# The Thomas–Fermi kinetic functional in a two-dimensional harmonic dot

**Lecturer:** Take $N$ noninteracting electrons in a plane, in the potential $v=\omega^2r^2/2$, with $\hbar$ and the effective mass set to 1. Shell $k=0,1,\dots$ has energy $(k+1)\omega$ and holds $2(k+1)$ electrons, spin included. Fill shells $0$ to $M$, so that $N=(M+1)(M+2)$. By the virial theorem the kinetic energy $T_s$ and the potential energy $V$ are each half the total:

$$T_s=V=\omega\sum_{k=0}^{M}(k+1)^2=\frac{\omega}{6}N(2M+3)=\frac{\omega}{6}N\sqrt{1+4N}. \tag{1}$$

Our dot has $N=20$, hence $M=3$ and $T_s=30\,\omega$.

A spin-unpolarized uniform gas with Fermi wave number $k_F$ has density $n=k_F^2/2\pi$ and kinetic energy per area $k_F^4/8\pi=\pi n^2/2$. This defines the Thomas–Fermi functional

$$T_{\rm TF}[n]=\frac{\pi}{2}\int n^2\,d^2r. \tag{2}$$

What does it give on the dot's ground-state density $n_M$? Your answer is wrong, so let us go through it line by line.

## The wrong attempt

**Student:** I will defend every line.

*Line 1.* Minimize $E_{\rm TF}[n]=T_{\rm TF}[n]+\int vn\,d^2r$ over $n\ge0$ at fixed $N$. With a multiplier $\mu$, the Euler equation is $\pi n+v=\mu$ wherever $n>0$. Its solution is $n_{\rm sc}=(\mu-v)/\pi$ inside the radius $R=\sqrt{2\mu}/\omega$, and zero outside.

*Line 2.* Since $d^2r=2\pi\,dv/\omega^2$, normalization gives $N=\mu^2/\omega^2$, so $\mu=\omega\sqrt N$.

*Line 3.* This is the density of the dot: $n_M=n_{\rm sc}$.

*Line 4.* Therefore

$$T_{\rm TF}[n_M]=\frac{1}{\omega^2}\int_0^\mu(\mu-v)^2\,dv=\frac{\omega}{3}N^{3/2}.\qquad\text{(wrong)}$$

That is $29.81\,\omega$, so the functional falls short by 0.619%.

## The symptom

**Student:** A formula made for a uniform gas misses a little in a trap. Why should that make me suspicious?

**Lecturer:** Compute the potential energy of your density.

**Student:** With the same substitution,

$$\int v\,n_{\rm sc}\,d^2r=\frac{2}{\omega^2}\int_0^\mu v(\mu-v)\,dv=\frac{\omega}{3}N^{3/2}.$$

It equals my kinetic energy, so the virial theorem holds.

**Lecturer:** But it is $29.81\,\omega$, and Eq. (1) requires $30\,\omega$. No kinetic functional appears in $\int vn\,d^2r$. The dot's own density must give the dot's potential energy.

Now try $N=2$, where the density is $n_0=(2\omega/\pi)e^{-\omega r^2}$. Insert it in Eq. (2).

**Student:** The Gaussian integral gives $(\pi/2)(2\omega/\pi)^2(\pi/2\omega)=\omega$, which is $T_s$. My Line 4 gives $0.943\,\omega$. So I have two values for the same integral.

## The faulty line

**Lecturer:** The fault is Line 3. Lines 1 and 2 solve self-consistent Thomas–Fermi theory, in which the approximate functional chooses its own density. Your integral is the kinetic energy of that theory,

$$T_{\rm sc}=T_{\rm TF}[n_{\rm sc}]=\frac{\omega}{3}N^{3/2}.$$

You were asked for $T_{\rm TF}[n_M]$.

**Student:** But the Hohenberg–Kohn variational principle says that minimizing gives the ground-state density.

**Lecturer:** It says so for $T_s[n]+\int vn\,d^2r$, and you minimized a different functional. The density $n_M$ contains the lowest orbital, so it is positive everywhere, whereas yours vanishes beyond $R$. Nor can $n_M$ satisfy your Euler equation: $\pi n_M+v$ grows without bound with $r$.

The tail of $n_M$ reaches past $R=2.99\,\omega^{-1/2}$, where your parabola $n_{\rm sc}$ ends, as you see when both densities are plotted against $r$ for our dot with $N=20$. Inside $R$ the true density, which we derive next, oscillates about the parabola and starts below it at the centre, at $1.27\,\omega$ against $1.42\,\omega$. The two curves hold the same number of electrons, but they are different densities.

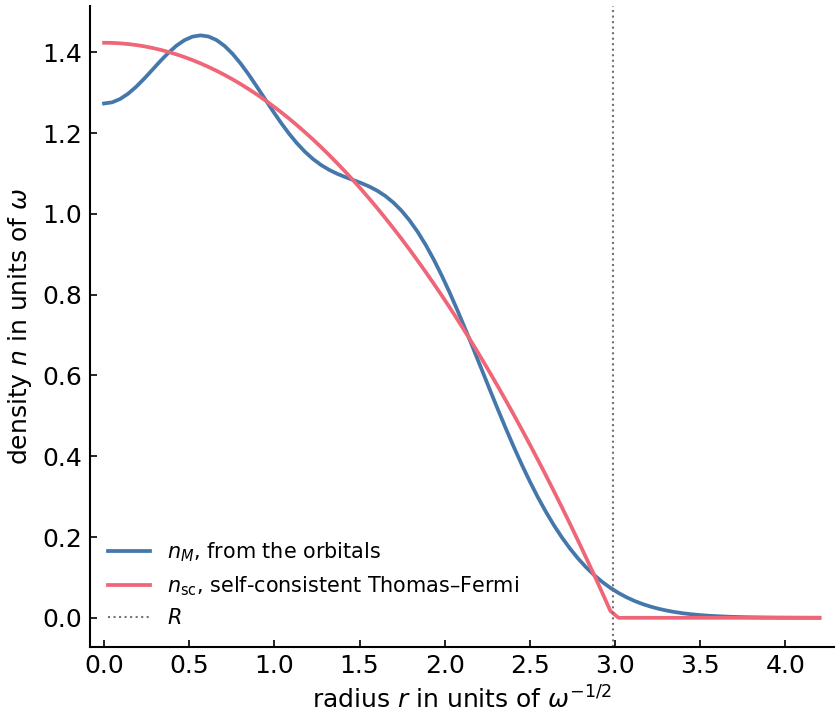

## The mended derivation

**Lecturer:** Build the density from the orbitals $\phi_a(x)\phi_b(y)$, where the $\phi_a$ are normalized one-dimensional oscillator functions and the shell index is $k=a+b$. Mehler's formula at equal arguments reads, for $|t|<1$,

$$\sum_{a=0}^\infty\phi_a(x)^2\,t^a=\sqrt{\frac{\omega}{\pi(1-t^2)}}\,\exp\!\left(-\omega x^2\,\frac{1-t}{1+t}\right).$$

Multiply it by the same series in $y$. The coefficient of $t^k$ is then the density of shell $k$ for one spin. A factor 2 counts spin, and a factor $1/(1-t)$ adds up the shells from $0$ to $M$. With $u=2\omega r^2$,

$$\sum_{M=0}^\infty n_M\,t^M=\frac{2\omega}{\pi}\,\frac{e^{-u/2}}{(1-t)^2}\;\frac{e^{ut/(1+t)}}{1+t}.$$

**Student:** The last factor is the generating function of the Laguerre polynomials at $-t$, namely $\sum_j(-t)^jL_j(u)$. And $(1-t)^{-2}=\sum_l(l+1)t^l$. Collecting $t^M$ gives

$$n_M=\frac{2\omega}{\pi}\,e^{-u/2}\sum_{j=0}^{M}(-1)^j\,(M+1-j)\,L_j(u). \tag{3}$$

Squaring that will produce a mass of cross terms.

**Lecturer:** It also turns $e^{-u/2}$ into $e^{-u}$, the Laguerre weight: $\int_0^\infty e^{-u}L_iL_j\,du=\delta_{ij}$. The cross terms integrate to zero. With $d^2r=\pi\,du/2\omega$,

$$T_{\rm TF}[n_M]=\frac{\pi}{2}\left(\frac{2\omega}{\pi}\right)^2\frac{\pi}{2\omega}\sum_{j=0}^{M}(M+1-j)^2=\omega\sum_{k=0}^{M}(k+1)^2,$$

where $k=M-j$. This is the sum in Eq. (1), so for every $M$

$$\boxed{T_{\rm TF}[n_M]=T_s=\frac{\omega}{6}N\sqrt{1+4N}.} \tag{4}$$

For our dot the sum in Eq. (3) is $4L_0-3L_1+2L_2-L_3$, and the integral is $(4^2+3^2+2^2+1^2)\,\omega=30\,\omega$.

**Student:** Then $\pi n_M^2/2$ must be the kinetic energy density.

**Lecturer:** Equal integrals do not imply equal integrands. Define $\tau=\tfrac12\sum_i|\nabla\psi_i|^2$, summed over the occupied spin orbitals $\psi_i$. It is a nonzero polynomial times $e^{-\omega r^2}$, while $\pi n_M^2/2$ is a polynomial times $e^{-2\omega r^2}$. They are different functions for every $M$. At the centre of our dot the orbitals give $\tau=3.82\,\omega^2$, whereas Eq. (3) gives $\pi n_M^2/2=2.55\,\omega^2$.

**Student:** Do the integrals at least agree in any two-dimensional trap?

**Lecturer:** No. We used noninteracting electrons, filled shells with both spins, and an isotropic harmonic potential. Put two electrons in a trap with frequencies $\omega_x$ and $\omega_y$. Then $T_s=(\omega_x+\omega_y)/2$, while their Gaussian density gives $T_{\rm TF}=\sqrt{\omega_x\omega_y}$. These differ when $\omega_x\ne\omega_y$.

## The size of the error

**Student:** How far off was I, then?

**Lecturer:** Compare $T_{\rm sc}$ with Eq. (4):

$$\frac{T_{\rm sc}}{T_s}=\left(1+\frac{1}{4N}\right)^{-1/2},\qquad T_s-T_{\rm sc}=\frac{\omega\sqrt N}{12\left(1+\sqrt{1+1/(4N)}\right)}.$$

At large $N$ the relative deficit falls as $1/(8N)$, while the absolute deficit grows as $\omega\sqrt N/24$. For a model dot with $N=20$ and an assumed level spacing $\hbar\omega=3$ meV:

| Quantity | In units of $\hbar\omega$ | In meV |
|---|---|---|
| $T_s$ from the orbitals | 30.000 | 90.00 |
| $T_{\rm TF}[n_M]$, mended | 30.000 | 90.00 |
| $T_{\rm sc}$, the wrong answer | 29.814 | 89.44 |
| Deficit $T_s-T_{\rm sc}$ | 0.186 | 0.56 |

The whole deficit of 0.619% comes from exchanging the density.

**Student:** One more objection. My total energy, $2T_{\rm sc}$, lies below the true ground-state energy $2T_s$. How can a minimization undershoot?

**Lecturer:** Here it has to. By Eq. (4), $E_{\rm TF}[n_M]=2T_s$, and $n_M$ is an admissible density that is not the minimizer. Expand the quadratic functional about $n_{\rm sc}$. The linear term is $\int(\pi n_{\rm sc}+v-\mu)(n_M-n_{\rm sc})\,d^2r$, where $\mu$ may be inserted because both densities hold $N$ electrons. Its first bracket vanishes inside $R$, and $n_{\rm sc}$ vanishes outside, so

$$2(T_s-T_{\rm sc})=\frac{\pi}{2}\int(n_M-n_{\rm sc})^2\,d^2r+\int_{r>R}(v-\mu)\,n_M\,d^2r.$$

Both terms are positive. For our dot they are $0.157\,\omega$ and $0.214\,\omega$. Self-consistent Thomas–Fermi theory therefore lies $0.372\,\omega$, or 1.11 meV in the model, below the ground-state energy that the same functional reproduces on $n_M$.